# The crossing is break-even, not the best angle

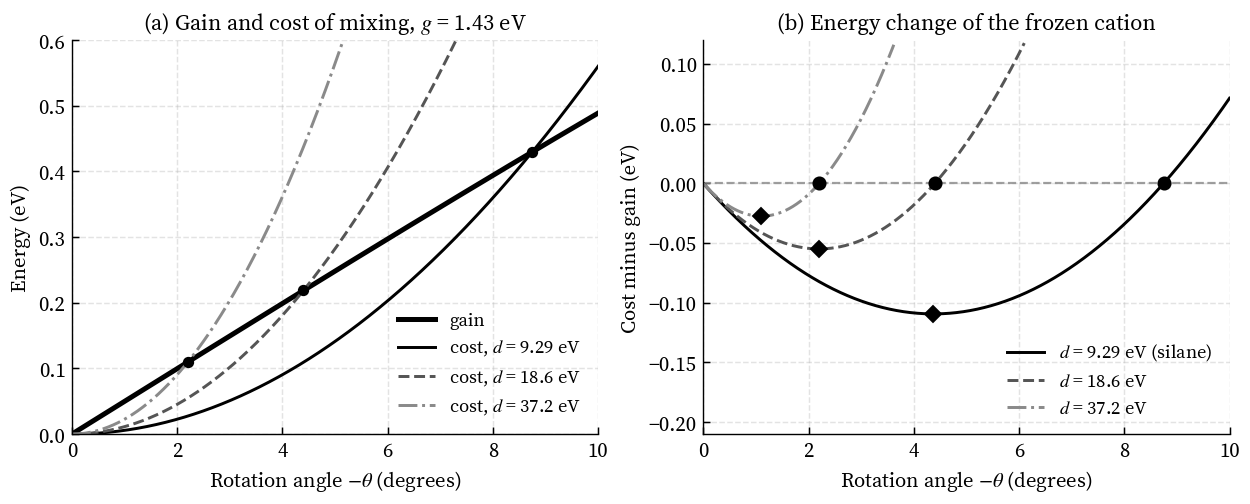

You took the dot where gain meets cost in (a) as the angle at which the orbital settles. Follow the solid silane curve in (b) to its own round dot: the energy there is back at zero. Rotating that far leaves the cation exactly as high as not rotating at all. The orbital settles at the diamond, where the curve is lowest.

The "balance" you had in mind does exist, but it is between slopes. The best angle is where one more small step costs as much as it gains, so in (a) the thin solid curve runs parallel to the thick line.

## Finding the minimum in panel (a)

Read the angle of silane's diamond in (b) and go up from that angle in (a). On the thick line you meet a dot, but it belongs to the *dashed* curve, whose $d$ is twice as large.

This follows from the shapes. With $x=-\theta$ in radians, small rotations give

$$\text{gain}\approx 2gx,\qquad \text{cost}\approx 2dx^2,$$

where $g$ is the coupling between the filled and the empty orbital and $d$ is half their energy gap. Equal energies give $x=g/d$; equal slopes give $x=g/(2d)$. At the best angle the cost has therefore used up only half the gain. Doubling $d$ doubles the cost and uses up the rest, which puts the dashed crossing there.

Check it in (a): at that angle the gain is about 0.22 eV and silane's cost about 0.11 eV. The difference should match the depth of the diamond in (b).

That depth is not silane's whole relaxation energy. This is a Hartree–Fock cation at fixed geometry, built from the neutral molecule's orbitals, and only one filled orbital is allowed to mix with one empty one. Freeing the others can only lower the minimum further or leave it where it is. The two larger $d$ values are hypothetical, with $g$ held fixed.